ISOLATED SILANOLS LEFT BY IRREVERSIBLE NEIGHBOUR CONDENSATION
Limits, crossovers and scaling

1. Model and conventions

Model system: a straight row of N sites on an oxidised wafer surface prepared for bonding. Each site initially carries one silanol, Si–OH, with probability p, independently of the others. The full row has p = 1.

Reaction of two adjacent silanols:
Si–OH + HO–Si → Si–O–Si + H₂O

Premises:
– Every adjacent silanol pair condenses with the same probability per unit time, k.
– Vacuum removes the water, and the reverse reaction is left out.
– No group moves. Condensed sites stay condensed.
– The row has open ends, so it contains N − 1 neighbour pairs.

Symbols:
f = expected number of silanols divided by N, at time t
f_iso = the same for isolated silanols, those with no silanol on either neighbour site
τ = kt
v = 1 − e^(−τ)
z = 2pv

Both fractions refer to all sites, not to the sites initially occupied. The surviving share of the initial silanols is f/p.

2. Dimensional analysis

The inputs are k (1/time), t (time), p and N (pure numbers). The one independent dimensionless group that contains time is kt. Hence

f = F(kt, p, N).

The site spacing cannot enter f, because no second length is present to cancel its dimension.

If k varies in time but stays equal for all pairs, replace τ by ∫k dt. Dividing the rate equations by k(t) removes k from them. Two anneals with equal ∫k dt therefore leave the same f.

Dimensional analysis leaves three arguments. The solution below reduces them further: for a long row, f/p depends on z alone.

3. Solution for any row length

Let A_n be the expected number of blocks of n consecutive sites that all carry silanols. Such a block is lost in two ways:
– One of its n − 1 internal pairs condenses.
– An end silanol condenses with a silanol just outside. This needs a filled block of n + 1 sites.

Each filled block of n + 1 sites contains two blocks of n sites. Summed over the row,

dA_n/dτ = −(n − 1)A_n − 2A_(n+1), with A_(N+1) = 0.

Initially A_n = pⁿ(N − n + 1).

Put A_n = e^(−(n−1)τ) B_n. The internal loss cancels. With dv = e^(−τ)dτ,

dB_n/dv = −2B_(n+1).

Repeated differentiation ends at B_N, so the Taylor series of B₁ in v terminates. Since A₁ = B₁,

f = p Σ (1 − m/N)(−z)^m/m!, m = 0 … N − 1.   (A)

For N → ∞ at fixed z, each term tends to (−z)^m/m! and is bounded in size by z^m/m!, whose sum converges. Thus

f = p e^(−z) = p exp[−2p(1 − e^(−kt))].   (B)

For the full row, f = exp[−2(1 − e^(−kt))]. As t → ∞ it tends to e⁻² = 0.135.

Independent check of the end state at p = 1: the first condensation splits a row of N into rows of j and N − 2 − j sites, with each j equally likely. The final mean number S_N then obeys

S_N = [2/(N − 1)] Σ S_j, j = 0 … N − 2, for N ≥ 2,

with S₀ = 0 and S₁ = 1. This gives S₂ = 0, S₃ = 1 and S₄ = 2/3, as does (A) with z = 2.

4. Which survivors are isolated?

In a long row the probability that n given consecutive sites all carry silanols is

P_n = pⁿ e^(−(n−1)τ) e^(−z).

Start from a silanol on the middle site, subtract the cases with a left or a right neighbour, and restore the case with both:

f_iso = P₁ − 2P₂ + P₃ = f(1 − p e^(−τ))².   (C)

So f and f_iso differ at finite time. They share the limit p e^(−2p), because no adjacent pair survives as t → ∞.

5. Short and long times, long row

Short time, τ → 0. Expand z = 2p(τ − τ²/2 + …) in (B):

f = p[1 − 2pτ + (p + 2p²)τ² + …].

The linear term counts two neighbours, each present with probability p. The quadratic term is positive: pairs already consumed no longer react.

For p = 1:
f = 1 − 2τ + 3τ² + …
f_iso = τ² − 3τ³ + …

The first isolated silanols need two condensations, one on each side. This gives the power τ².

Long time, τ → ∞. Expand in e^(−τ):

f = p e^(−2p)[1 + 2p e^(−τ) + …]
f_iso = p e^(−2p)[1 − p² e^(−2τ) + …]

The total approaches its limit from above at rate k. The isolated part approaches from below at rate 2k. The reason lies in the last clusters. An isolated pair disappears at rate k and leaves no silanol. An isolated triple reacts at rate 2k and leaves one.

Crossovers in time:

(a) Initial straight line and final value. They meet where 1 − 2pτ = e^(−2p):
τ_a = (1 − e^(−2p))/(2p).
For p → 0, τ_a = 1 − p + …; for p = 1, τ_a = 0.432.

(b) Isolated silanols become half of all survivors. From (C), (1 − p e^(−τ))² = 1/2:
τ_b = ln[p/(1 − 1/√2)], for p > 1 − 1/√2.
At smaller p they form more than half from the start.

(c) Leading late correction equal to a small tolerance ε:
total: τ_c = ln(2p/ε)
isolated: τ_c,iso = ln(p/√ε)
These apply where the resulting times are positive and e^(−τ) is small.

6. Slow and fast pair rate at fixed time

Small k and small t are the same regime, since k enters through kt. For a long row, the sensitivity is

∂ln f/∂ln k = −2pτ e^(−τ).

It vanishes as 2pτ for a slow reaction and as 2pτe^(−τ) for a fast one. Its magnitude peaks at τ = 1, with the value 2p/e. A small relative error in k therefore changes f most, in relative terms, at t = 1/k.

7. Sparse and dense initial coverage, long row

Sparse, p → 0:
f = p − 2p²v + 2p³v² + …
Most silanols start without a partner, and the loss is of second order in p.

Dense, p = 1 − δ with δ → 0, final state:
f(∞) = e⁻²[1 + δ − (2/3)δ³ + …]
The second-order term cancels. Removing a few silanols at random before the reaction raises the final number.

Crossover. From (B), ∂f/∂p = (1 − 2pv)e^(−2pv), which changes sign at p = 1/(2v).
– For τ < ln 2, this point lies above p = 1. More initial silanols leave more survivors.
– For τ > ln 2, it lies inside the interval. A partly filled row leaves the most.
– For τ → ∞, the maximum is at p = 1/2, with f = 1/(2e) = 0.184.

The final fraction equals that of the full row at a second coverage p*, where p* e^(−2p*) = e⁻². The root below 1/2 is p* = 0.203. For p* < p < 1 the final silanol fraction exceeds e⁻², since p e^(−2p) rises up to p = 1/2 and then falls.

The crossover at p = 1/(2v) appears when f from (B) is plotted against p for a long row, with kt fixed on each curve. Up to kt = ln 2 the curves rise all the way to the full row; the later ones pass through a maximum, which moves to smaller p as the reaction proceeds. The horizontal line at e⁻² meets the final curve at p* and again at p = 1.

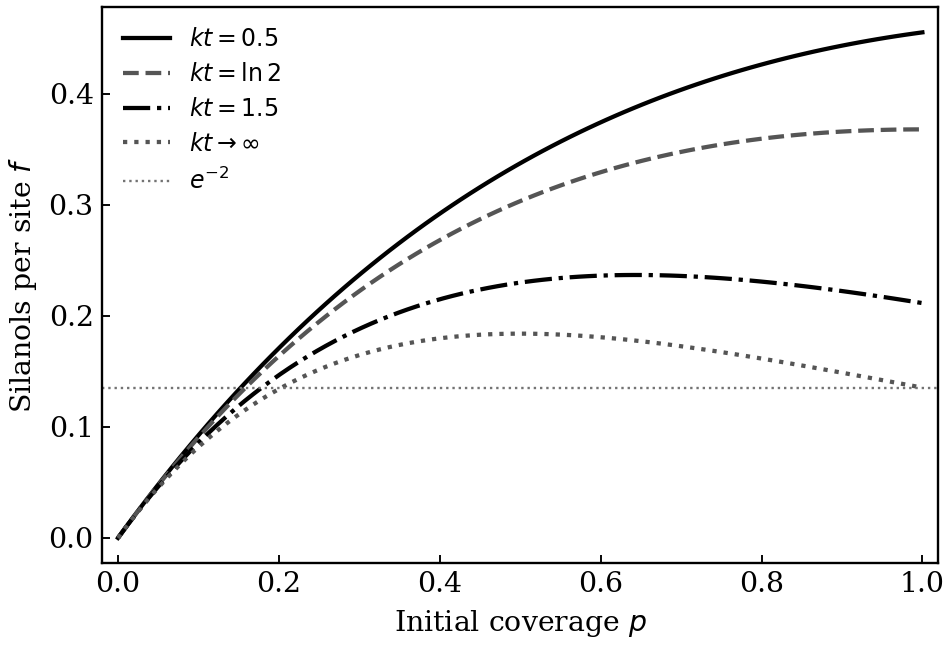

8. Short and long rows

Short rows, from (A):
N = 1: f = p
N = 2: f = p(1 − pv)
For p = 1 and t → ∞, rows of 1, 2, 3 and 4 sites keep the fractions 1, 0, 1/3 and 1/6.

Long rows. Extend the sum in (A) to infinity:

f = p[e^(−z)(1 + z/N) + ρ]
ρ = Σ (m/N − 1)(−z)^m/m!, m = N + 1 … ∞

For N ≥ 3 and z ≤ 2 the terms of ρ alternate in sign and shrink, so |ρ| ≤ z^(N+1)/[N(N + 1)!]. The leading correction is therefore the factor 1 + z/N. It comes from the two ends, where silanols have one neighbour instead of two.

Crossovers in N:
– The end correction equals ε at N = z/ε, which becomes 2p/ε in the final state.
– Late in the reaction, the time correction is 2p e^(−τ) and the end correction is 2p/N. They are equal at τ = ln N, whatever p is. Before that the unfinished reaction dominates the excess over p e^(−2p); after it the row ends do.

9. Numbers for fast vacuum dehydroxylation

Given: k = 0.1 s⁻¹. The time unit is 1/k = 10 s.

Long full row, p = 1. The water released per site is (1 − f)/2, since two silanols give one molecule.

t = 1 s: kt = 0.100, f = 0.827, f_iso = 0.00749, water = 0.0867
t = 5 s: kt = 0.500, f = 0.455, f_iso = 0.0705, water = 0.272
t = 10 s: kt = 1, f = 0.282, f_iso = 0.113, water = 0.359
t = 30 s: kt = 3, f = 0.150, f_iso = 0.135, water = 0.425
t = 60 s: kt = 6, f = 0.136, f_iso = 0.135, water = 0.432

Test of the expansions:
– At 1 s the linear form gives f = 0.800 and the quadratic form 0.830; (B) gives 0.827.
– At 30 s the late form gives f = 0.1488; (B) gives 0.1495.

Crossover times for p = 1, with tolerance ε = 0.01:
– initial line meets final value: 4.32 s
– partly filled rows begin to leave the most silanols: 6.93 s
– greatest sensitivity to k: 10 s
– isolated silanols reach half of the survivors: 12.3 s
– isolated fraction within ε of its limit, leading order: 23.0 s
– total fraction within ε of its limit, leading order: 53.0 s

Effect of coverage: with an assumed initial coverage p = 0.8, the final fraction is 0.162, above the full-row value 0.135.

Effect of length: for a full row of an assumed N = 50 sites, the fraction at 60 s is 0.1414, against 0.1360 for the long row. The end and time corrections are equal at 39.1 s. In the final state the end correction falls to ε at N = 200.

Choosing a hold time. Invert (B):

t = −(1/k) ln[1 − ln(p/f)/(2p)], for p e^(−2p) < f ≤ p.

A target f = 0.2 on the long full row needs 16.3 s. As f approaches p e^(−2p), the argument of the outer logarithm tends to zero and the time diverges. A target below that value cannot be reached under the premises, however long the hold or however large k.